\section*{Question: second-order spin-orbit shifts from O to Te and Pb?}

I am modelling O atoms and H$_2$ in a process plasma. At large separation I treat H$_2$ as a closed-shell singlet that does not interact with the atom, so the singlet-triplet coupling comes from the O $2p^4$ configuration. I want the $^3P_J$ energies after $^1D_2$ and $^1S_0$ have been eliminated by second-order perturbation theory.

My oxygen-like model has an assumed spin-orbit parameter $\zeta=$ 20 meV and assumed term gaps $D=E(^1D)-E(^3P)=$ 2 eV and $S=E(^1S)-E(^3P)=$ 4 eV, both taken without spin-orbit coupling. For a heavy atom in the place of Te ($5p^4$) I assume $\zeta=$ 0.5 eV, $D=$ 0.9 eV and $S=$ 2.1 eV. Can I use the same second-order formulas there, and for Pb ($6p^2$)? In what order do the heavy atom's triplet levels lie?

\section*{Answer}

No. In your heavy model, second order puts two triplet levels in the wrong order. Diagonalise the blocks that contain the singlets instead. In your oxygen-like model the same shortcut costs about a microelectronvolt.

\subsection*{Wrong attempt: second order for the heavy atom}

\textbf{This attempt is wrong; its fault is located below.} Put the $^3P$ term without spin-orbit coupling at zero energy. The $p^4$ diagonal elements are $-\zeta/2$, $\zeta/2$ and $\zeta$ for $J=2,1,0$. The couplings to $^1D_2$ and $^1S_0$ have magnitudes $\zeta/\sqrt2$ and $\sqrt2\,\zeta$. Second order then gives
\begin{equation}
E_2^{(2)}=-\frac{\zeta}{2}-\frac{\zeta^2}{2D},\qquad
E_1=\frac{\zeta}{2},\qquad
E_0^{(2)}=\zeta-\frac{2\zeta^2}{S}.
\label{eq:second}
\end{equation}
For the heavy model these are $-$389 meV, 250 meV and 262 meV. The attempt concludes that the levels rise in the order $J=2,1,0$, with $^3P_0$ lying 11.9 meV above $^3P_1$.

\subsection*{The symptom}

First-order perturbation theory also supplies a state. With the phase that makes the coupling positive, it is $|^3P_0\rangle-(\sqrt2\,\zeta/S)\,|^1S_0\rangle$, before normalisation. Its mean energy is
\begin{equation}
\bar E_0=\frac{\zeta-2\zeta^2/S}{1+2\zeta^2/S^2}.
\label{eq:mean}
\end{equation}
By the variational principle, the lowest $J=0$ level of the model cannot lie above $\bar E_0$. For the heavy model $\bar E_0=$ 235 meV, which is below $E_0^{(2)}$ and also below $E_1$. The attempt's own state therefore contradicts its level order.

\subsection*{The faulty line}

The matrix elements are sound. The fault is the use of (\ref{eq:second}) for the heavy atom: its denominators $D$ and $S$ leave out the energy of the level being sought. To see this, derive the blocks and solve them.

\subsection*{Mended derivation}

Take one $p^N$ configuration and, with dimensionless angular momenta,
\begin{equation}
H_{\mathrm{SO}}=\zeta\,w,\qquad w=\sum_i \mathbf l_i\cdot\mathbf s_i .
\end{equation}
One electron contributes $1/2$ to $w$ if $j=3/2$, and $-1$ if $j=1/2$. Distributing the electrons over these two subshells, with the Pauli principle, gives the following eigenvalues of $w$.

\begin{center}
\begin{tabular}{ccc}
$J$ & $p^2$ & $p^4$\\ \hline
2 & $1,\ -1/2$ & $1/2,\ -1$\\
1 & $-1/2$ & $1/2$\\
0 & $1,\ -2$ & $2,\ -1$
\end{tabular}
\end{center}

In the basis of $LS$ terms, $J=2$ contains $^3P_2$ and $^1D_2$, $J=1$ contains $^3P_1$, and $J=0$ contains $^3P_0$ and $^1S_0$. Since $w$ is a rank-one tensor in spin space, its diagonal element in a singlet vanishes. In each two-state block, the sum of the eigenvalues is therefore the triplet's diagonal element, and minus their product is the squared coupling.

For $p^2$ the triplet diagonals of $H_{\mathrm{SO}}$ are $\zeta/2$, $-\zeta/2$ and $-\zeta$ for $J=2,1,0$. For $p^4$ they change sign. In both cases
\begin{equation}
|\langle{}^3P_2|H_{\mathrm{SO}}|{}^1D_2\rangle|=\frac{\zeta}{\sqrt2},\qquad
|\langle{}^3P_0|H_{\mathrm{SO}}|{}^1S_0\rangle|=\sqrt2\,\zeta .
\label{eq:couplings}
\end{equation}

Adding the term energies and choosing phases that make the couplings positive, the $p^4$ blocks are
\begin{equation}
H_2=\left(\begin{array}{cc}-\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&D\end{array}\right),\qquad
H_1=\frac{\zeta}{2},\qquad
H_0=\left(\begin{array}{cc}\zeta&\sqrt2\,\zeta\\ \sqrt2\,\zeta&S\end{array}\right).
\label{eq:blocks}
\end{equation}
The secular equation of $H_0$ is $(\zeta-E_0)(S-E_0)=2\zeta^2$. Rearranging it, and likewise that of $H_2$, gives
\begin{equation}
E_0=\zeta-\frac{2\zeta^2}{S-E_0},\qquad
E_2=-\frac{\zeta}{2}-\frac{\zeta^2}{2(D-E_2)}.
\label{eq:implicit}
\end{equation}
Setting $E_0$ and $E_2$ to zero in these denominators reproduces (\ref{eq:second}). Keeping them and taking the lower roots gives
\begin{equation}
E_0=\frac{S+\zeta-\sqrt{(S-\zeta)^2+8\zeta^2}}{2},\qquad
E_2=\frac{D-\zeta/2-\sqrt{(D+\zeta/2)^2+2\zeta^2}}{2}.
\label{eq:roots}
\end{equation}

For the heavy model, $E_2=-$350 meV, $E_0=$ 232 meV and $E_1=$ 250 meV. The levels rise in the order $J=2,0,1$, and $^3P_0$ lies 17.7 meV \emph{below} $^3P_1$. Second order had placed $^3P_0$ too high by 29.6 meV, enough to reverse the two levels.

Second order and diagonalisation are compared here through the height of $^3P_0$ above $^3P_1$, plotted against $\zeta$ for the $p^4$ configuration with $S=$ 2.1 eV held fixed. The diagonalised level drops below $^3P_1$ at $\zeta=$ 0.467 eV, the second-order one only at 0.525 eV. The heavy model lies between these crossings, where the two methods give opposite orders.

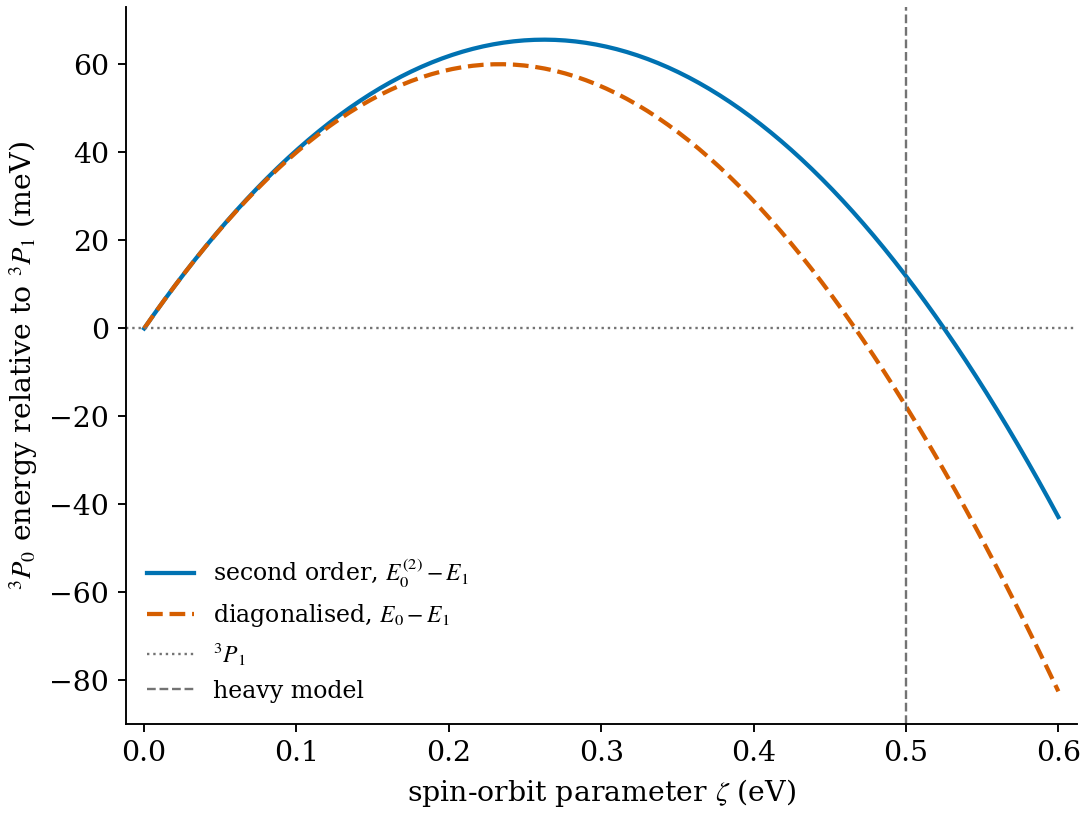

For a $p^2$ atom in the place of Pb, replace $\zeta$ by $-\zeta$ in (\ref{eq:second}) and (\ref{eq:roots}). If it has the same assumed heavy parameters, second order puts $^3P_0$ too low by 58.2 meV.

\subsection*{Size of the error for O + H$_2$}

With your non-interacting singlet H$_2$, the asymptotic matrix is the atomic one, shifted by the H$_2$ energy. In the oxygen-like model the couplings (\ref{eq:couplings}) are 14.1 meV to $^1D_2$ and 28.3 meV to $^1S_0$. The slip leaves these elements untouched; it changes the energies obtained after the singlets are eliminated.

Subtracting (\ref{eq:implicit}) from (\ref{eq:second}) gives those errors:
\begin{equation}
E_0^{(2)}-E_0=\frac{2\zeta^2E_0}{S(S-E_0)}\simeq\frac{2\zeta^3}{S^2},\qquad
E_2^{(2)}-E_2=\frac{\zeta^2E_2}{2D(D-E_2)}\simeq-\frac{\zeta^3}{4D^2},
\label{eq:error}
\end{equation}
where the last forms are the leading terms for small $\zeta$. In the oxygen-like model $^3P_0$ comes out too high by 0.995 $\mu$eV and $^3P_2$ too low by 0.502 $\mu$eV. The interval $E_0-E_1$ is 9.80 meV, so its relative error is 1.02 × 10⁻⁴.

Second order thus suffices here to describe the departure from the Land\'e interval ratio. To first order in $\zeta$,
\begin{equation}
\frac{E_1-E_2}{E_0-E_1}=2+\frac{\zeta}{D}+\frac{8\zeta}{S}.
\label{eq:lande}
\end{equation}
This gives 2.05 for the oxygen-like model, and the roots (\ref{eq:roots}) give 2.05. For the heavy model, keep the singlets in (\ref{eq:blocks}) and diagonalise.